# Notes: changing the plate charge, and so D, on a polar oxide

**Question.** A film of a ferroelectric oxide sits between two isolated plates. It starts in its spontaneously polarised state at zero internal field, and I then change one condition, the electric displacement $D$. What happens to the internal field, the energy and the permittivity when $D$ is raised a little, lowered a little, lowered a lot, and removed altogether?

## Model and conventions

My system is a model in the style of orthorhombic HfO$_2$: a fixed orthorhombic cell of volume $\Omega$ with its polar axis along $c$. Its parameters are assumed, so the numbers below belong to the model and not to the material.

The plates are normal to $c$, and there is no free charge inside the film. By Gauss's law, $D$ along $+c$ equals the free charge per area on the plate from which $c$ points into the oxide. Changing $D$ therefore means changing the plate charge.

I use SI units, with $D=\varepsilon_0E+P$. Energies are per cell, temperature is zero, and the state is insulating and uniform. Polarisation is followed continuously from a nonpolar reference with $P=0$, which fixes its branch.

## The functional I need

Let $v$ collect the ionic coordinates and a set of independent parameters for the orthonormal occupied orbitals. The Kohn–Sham energy functional without a field term is $E_{\rm KS}(v)$. At fixed displacement I minimise

$$U(\mathbf D;v)=E_{\rm KS}(v)+\frac{\Omega}{2\varepsilon_0}\,|\mathbf D-\mathbf P(v)|^2 .$$

Setting the derivative with respect to each $v_k$ to zero gives

$$\frac{\partial E_{\rm KS}}{\partial v_k}-\Omega\,\frac{\mathbf D-\mathbf P}{\varepsilon_0}\cdot\frac{\partial\mathbf P}{\partial v_k}=0 .$$

This is the stationarity condition of the enthalpy $F(\mathbf E;v)=E_{\rm KS}-\Omega\,\mathbf E\cdot\mathbf P$ at the field $\mathbf E=(\mathbf D-\mathbf P)/\varepsilon_0$. The two problems share their stationary states. Their second derivatives in $v$ differ, so a state can be a minimum in one problem and not in the other.

Along a smooth branch of minima, the change of $v$ drops out of the first derivative of $U$:

$$\frac{dU}{dD_i}=\Omega E_i,\qquad \frac{d^2U}{dD_i\,dD_j}=\frac{\Omega}{\varepsilon_0}(\varepsilon^{-1})_{ij}.$$

Here $\varepsilon$ is the static differential permittivity at fixed cell, defined by $dD_i=\varepsilon_0\varepsilon_{ij}\,dE_j$. Substituting $\mathbf D=\varepsilon_0\mathbf E+\mathbf P$ also gives the Legendre transform

$$U-\Omega\,\mathbf E\cdot\mathbf D=F-\tfrac12\Omega\varepsilon_0E^2 ,$$

where $F$ is the stationary value of the enthalpy on the same branch.

So the slope of $U(D)$ gives me the field, and its curvature gives the inverse permittivity. From here on, all vectors lie along $c$.

## Putting in one polar mode

I represent the ions by a dimensionless amplitude $x$ and the electrons by a polarisation $p$:

$$E_{\rm KS}=W(x^2-1)^2+\frac{\Omega p^2}{2\varepsilon_0\chi},\qquad P=P_0x+p .$$

The assumed parameters are $\Omega=$ 135 Å$^3$, spontaneous polarisation $P_0=$ 0.5 C/m$^2$, barrier $W=$ 0.2 eV and electronic permittivity $\varepsilon_\infty=1+\chi=$ 5.

At fixed $D$, the functional is a convex parabola in $p$. Its minimum is at $p=\varepsilon_0\chi E$, which leaves

$$U=W(x^2-1)^2+\frac{\lambda}{2}(d-x)^2,\qquad d=\frac{D}{P_0},\quad \lambda=\frac{\Omega P_0^2}{\varepsilon_0\varepsilon_\infty}.$$

With $g=4W/\lambda$, stationarity in $x$ reads

$$d=x+g\,x(x^2-1),\qquad E=\frac{P_0}{\varepsilon_0\varepsilon_\infty}(d-x)=\frac{4W}{\Omega P_0}\,x(x^2-1).$$

The model has $\lambda=$ 4.76 eV and $g=$ 0.168. Since $g<1$, the second derivative $\partial^2U/\partial x^2=\lambda[1+g(3x^2-1)]$ is positive for every $x$. Each $D$ therefore has one minimum, and $x$ rises steadily with $D$.

Differentiating $D$ and $E$ with respect to $x$ and dividing gives

$$\varepsilon=\varepsilon_\infty+\frac{\varepsilon_\infty}{g(3x^2-1)} .$$

At the starting state, $d=x=1$ and $E=U=0$. The permittivity there is $\varepsilon_s=\varepsilon_\infty(1+2g)/(2g)=$ 19.9.

## Predictions before solving anything

**Change 1: raise $D$ to 1.1 $P_0$.** I start at a minimum of $U(D)$ with positive curvature. The slope becomes positive, so the field points along $+c$, parallel to the polarisation. For a change $\Delta D$, the leading estimates are

$$E\approx\frac{\Delta D}{\varepsilon_0\varepsilon_s},\qquad \Delta U\approx\frac{\Omega(\Delta D)^2}{2\varepsilon_0\varepsilon_s}.$$

They give 0.284 V/nm and 5.99 meV.

**Change 2: lower $D$ to 0.9 $P_0$.** The field now points against the polarisation, while the energy again rises. To leading order, the sizes are the same as in change 1.

The next order separates the two cases. From the formula for $\varepsilon$,

$$\frac1\varepsilon=\frac{g(3x^2-1)}{\varepsilon_\infty[1+g(3x^2-1)]},$$

which increases with $x$ for $x>0$, and hence with $D$. The curvature of $U$ is larger above $P_0$ than below it. Raising $D$ must therefore cost more energy and produce a stronger field than lowering it by the same amount.

I can get the size of this asymmetry cheaply. Put $d=1+\delta$ and use the first-order response $x=1+\delta/(1+2g)$. The error in $x$ is of order $\delta^2$. Because $U$ is stationary in $x$, the resulting error in $U$ is of order $\delta^4$. Thus

$$\Delta U=\lambda\left[\frac{g\,\delta^2}{1+2g}+\frac{g\,\delta^3}{(1+2g)^3}\right]+O(\delta^4).$$

For the two changes this predicts 6.32 meV and 5.65 meV.

**Change 3: lower $D$ to 0.3 $P_0$.** A straight-line continuation of change 2 would make the opposing field grow in proportion to the removed charge. The energy curve rules this out. The field vanishes at $D=P_0$, and by symmetry it vanishes again at $D=0$, where $x=0$ and $U=W$. Integrating the slope between these points gives

$$\Omega\int_0^{P_0}E\,dD=U(P_0)-U(0)=-W .$$

The average field over this interval is $-W/(\Omega P_0)=$ −0.475 V/nm. I take that as my estimate of the field for change 3. The sign is negative throughout the interval because $0<x<1$ there.

The opposing field is strongest where $3x^2=1$, at

$$\frac{D_*}{P_0}=\frac{1-2g/3}{\sqrt3}=0.513,\qquad |E|_{\max}=\frac{8W}{3\sqrt3\,\Omega P_0}=0.731\ \text{V/nm}.$$

Change 3 takes me below $D_*$. There, removing more charge weakens the opposing field, so I expect a negative differential permittivity. The energy must lie between 0 and $W$, since $U$ falls steadily from $D=0$ to $D=P_0$.

**Change 4: remove the plate charge, $D=0$.** My first impulse is to predict a huge depolarising field. With the ions held at $x=1$ and the electrons relaxed, it would be $-P_0/(\varepsilon_0\varepsilon_\infty)=$ −11.3 V/nm, at an energy of $\lambda/2=$ 2.38 eV. But the functional also minimises over the ions. They can move to $x=0$, where the energy is $W=$ 0.2 eV and the field is zero. The prediction is therefore no field, no polarisation and an energy increase equal to the full barrier.

## Calculation

Solving the cubic for $x$ at each $D$ and inserting the root gives the following table.

| $D/P_0$ | $x$ | $E$ (V/nm) | $U$ (meV) | $\varepsilon$ |
|---|---|---|---|---|
| 1 (start) | 1 | 0 | 0 | 19.9 |
| 1.1 | 1.07 | 0.307 | 6.31 | 17.1 |
| 0.9 | 0.923 | −0.260 | 5.64 | 24.1 |
| 0.3 | 0.352 | −0.585 | 160 | −42.3 |
| 0 | 0 | 0 | 200 | −24.7 |

The signs agree with the predictions. Raising $D$ costs 12 % more energy than lowering it by the same amount, and the field is stronger in magnitude as well. The permittivity falls in change 1 and rises in change 2, as the changing curvature requires.

For change 3, the field is stronger than the interval average but below the maximum. The permittivity is negative, so a further small reduction of $D$ makes the field less negative.

## Why the controlled variable matters

I now take the field found in change 3 and hold $E$ fixed instead of $D$. The ionic stationarity condition becomes

$$4Wx(x^2-1)=\Omega P_0E .$$

It has the same root $x=$ 0.352, as the shared stationarity equations demand. However, it also has a second positive root, $x=$ 0.777, which corresponds to $D=$ 0.725 $P_0$. The third root is negative. Fixing the field does not identify the state, whereas fixing $D$ does.

$D/P_0$ is varied along the horizontal axis, and the curve gives the internal field $E$ for fixed $\Omega=$ 135 Å$^3$, $P_0=$ 0.5 C/m$^2$, $W=$ 0.2 eV and $\varepsilon_\infty=$ 5. The opposing field is strongest at $D_*$ and vanishes at both $D=0$ and $D=P_0$. The horizontal line at the field of change 3 cuts the curve twice, at $D=$ 0.3 $P_0$ and $D=$ 0.725 $P_0$, while any vertical line meets it only once.

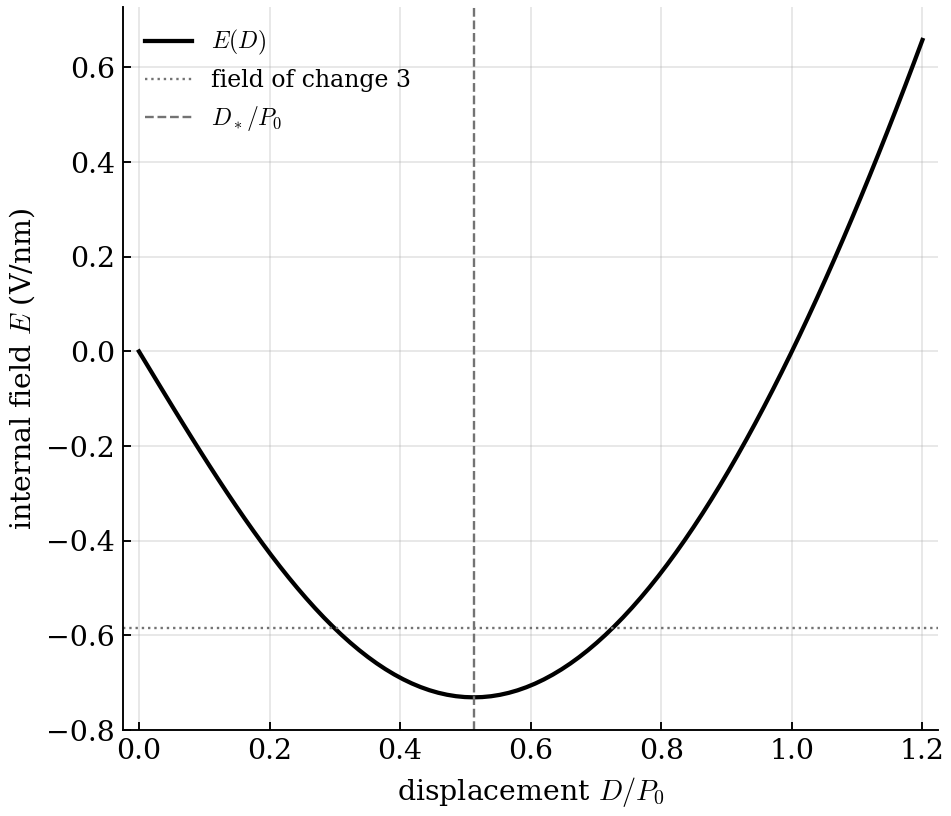

Stability differs too. After minimisation over $p$, the ionic curvatures are

$$\left.\frac{\partial^2F}{\partial x^2}\right|_E=4W(3x^2-1),\qquad \left.\frac{\partial^2U}{\partial x^2}\right|_D=4W(3x^2-1)+\lambda .$$

At $x=0$ they equal −0.800 eV and 3.96 eV. The nonpolar state reached in change 4 is thus a maximum in $x$ at fixed field and a minimum at fixed displacement. The extra $\lambda$ is the electrostatic cost of changing $P$ while the plate charge stays put.

This also settles the meaning of the negative $\varepsilon$ in the last two rows. It is the inverse slope of $E(D)$ on a branch that is stable for the uniform model at fixed $D$. Under field control, the same states are unstable.

## Answer

Starting from $D=P_0$, a small increase in $D$ creates a field along the polarisation, and a small decrease creates a somewhat weaker opposing field. Both raise $U$. On further reduction, the opposing field grows until $D_*$, then shrinks, and reaches zero at $D=0$. The total energy increase on that path is $W$. These conclusions hold for the uniform, fixed-cell model with one polar mode and $4W<\lambda$.